**1. In panel (a), how does cooling from 2 K to 0.5 K change the time for which interference survives at $g=20.7$?**

Two electron waves run round the same closed loop in opposite directions. Thermal (Nyquist) noise from the other electrons multiplies their interference by $e^{-F}$. Here $F$ is calculated for a two-dimensional disordered conductor and averaged over diffusive loops; $g$ is the sheet conductance in units of $e^2/h$. Take $F=1$ as the definition of the dephasing time $\tau_\varphi$.

One blue circle lies on the dotted line. The blue squares cross it between the second and third, near 160 ps, which is four times as late. The temperature fell by the same factor.

**2. What does panel (b) add to that single ratio?**

Circles and squares of one colour now interleave along one curve. Temperature and duration therefore enter only through $y=k_BTt/\hbar$, at every $F$ drawn. A fixed $F$ means a fixed $y$, so $1/\tau_\varphi\propto T$ whatever threshold is chosen, provided $g$ stays constant. In a real film, $g$ itself drifts weakly with temperature.

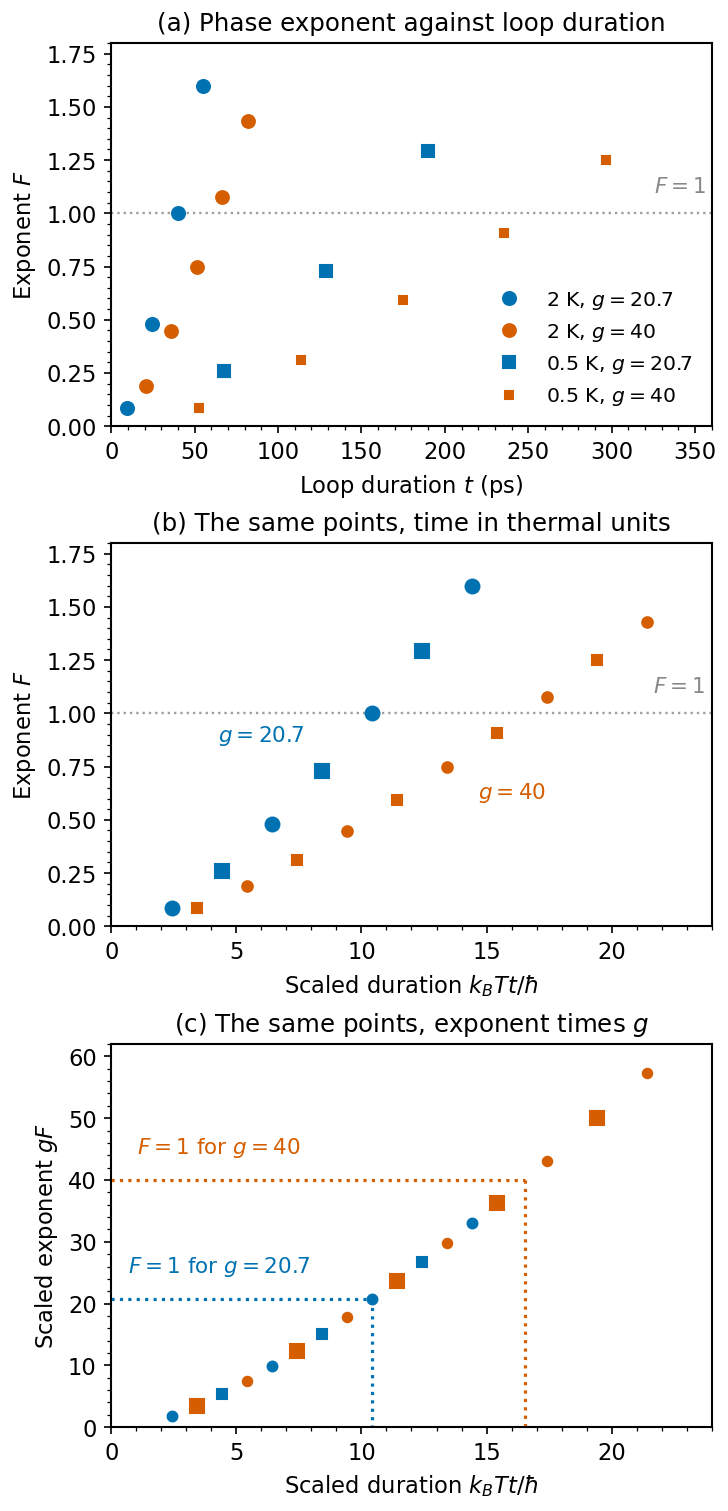

**3. Use panel (c) to predict $\tau_\varphi$ for a conductor that is not drawn: $g=30$ at 1 K.**

Multiplying by $g$ merges the two colours, because the noise power is inversely proportional to the conductance. The curve now serves any good metal in this model. For $g=30$, the condition $F=1$ means $gF=30$. Go across at that height: an orange circle lies almost exactly there. Its horizontal coordinate times $\hbar/k_BT=7.64$ ps gives a dephasing time just over 100 ps.

**4. Between the two dotted constructions in (c), $g$ rises by a factor of 1.9. Why does $\tau_\varphi$ at fixed temperature rise by only 1.6?**

Compare the feet of the vertical lines to get the second factor. It is smaller because the curve bends upwards, and the bend records which fluctuations count.

A potential nearly uniform over the loop shifts both waves alike and cancels. Only wave vectors above roughly $1/\sqrt{Dt}$ contribute, where $D$ is the diffusion constant. The thermal cutoff lies near $\sqrt{k_BT/\hbar D}$. In two dimensions each logarithmic interval of wave vector between these limits contributes equally, so for $y\gg1$

$$gF\approx y(\ln y+\text{constant}).$$

The local slope should then grow as $\ln y$. Test this with the large orange squares. From the first to the third, $gF$ rises by about 20 over 8 units, a slope of 2.5. From the third to the fifth it rises by about 26.5, a slope of 3.3. These intervals are centred at $y\approx7.4$ and $15.4$, so the expected increase is $\ln(15.4/7.4)=0.73$; the reading gives 0.8, which agrees within reading accuracy.

A better conductor has weaker noise, but its interference then survives on longer loops, and these admit longer-wavelength fluctuations. The dephasing time sets its own infrared cutoff, which takes back part of the gain.